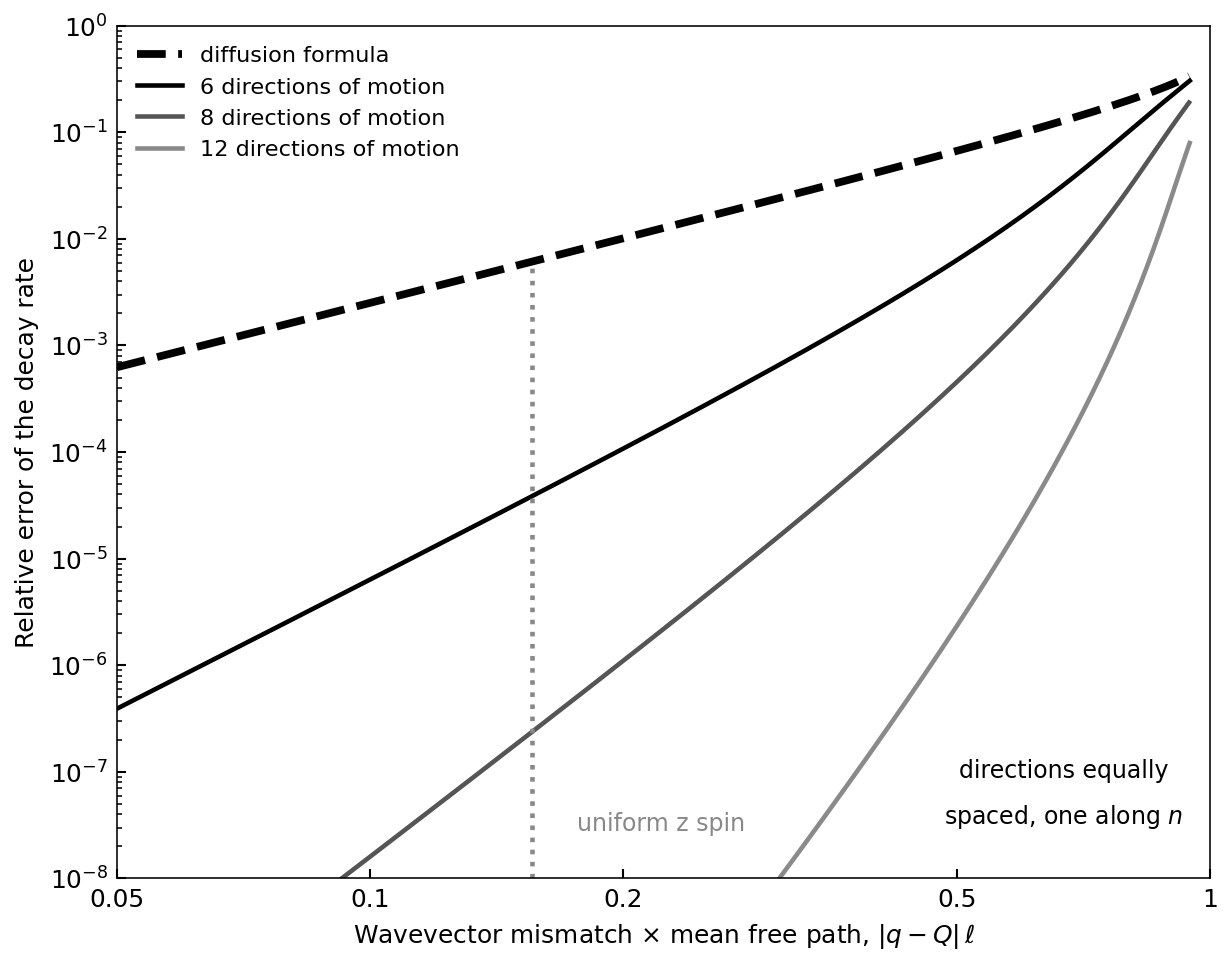

The steepness you read as "finer meshes are less stable" is actually the order of accuracy. At any fixed mismatch on this plot, more directions give a smaller error; the steep curves are falling quickly towards the left.

The reference is the spin kinetic equation with continuous angles, for a 2D electron gas with equal Rashba and Dresselhaus strengths, isotropic scattering and no cubic spin-orbit term. Write $s=|q-Q|\,\ell$, with $q$ the pattern's wavevector, $Q$ the helix's and $\ell$ the mean free path. The decay rate then starts as $s^2$.

A mesh of $M$ equally spaced directions (even $M$) averages all powers of the direction cosine below the $M$th exactly. Its first mistake in the rate is therefore of order $s^M$, and the relative error goes as $s^{M-2}$. Check this between 0.1 and 0.2: doubling $s$ should raise the 6-direction curve by $2^4=16$ and the 8-direction curve by $2^6=64$. The diffusion formula keeps only the $s^2$ term, hence its slope of 2.

Now go down the dotted line, which marks a uniform $z$ spin ($q=0$). The drop from the dashed curve to 6 directions equals the drop from 6 to 8, about 2.2 decades each. In this regime every two added directions buy the same factor. Three such steps below the 6-direction value put 12 directions near $10^{-11}$, which is why that curve leaves the frame before it reaches the line.

The bargain worsens towards $s=1$. In the decaying mode, the spin carried by each direction becomes concentrated in electrons moving nearly along $\pm n$, across the pattern's wavevector. At the right-hand end of the curves, $s\approx0.945$, that peak has a half-width of about $\arcsin(\sqrt{1-s^2}/s)\approx20^\circ$, while 12 directions are $30^\circ$ apart.

So choose $M$ from the largest mismatch you need: draw your tolerance as a horizontal line and take a mesh whose curve is still below it there.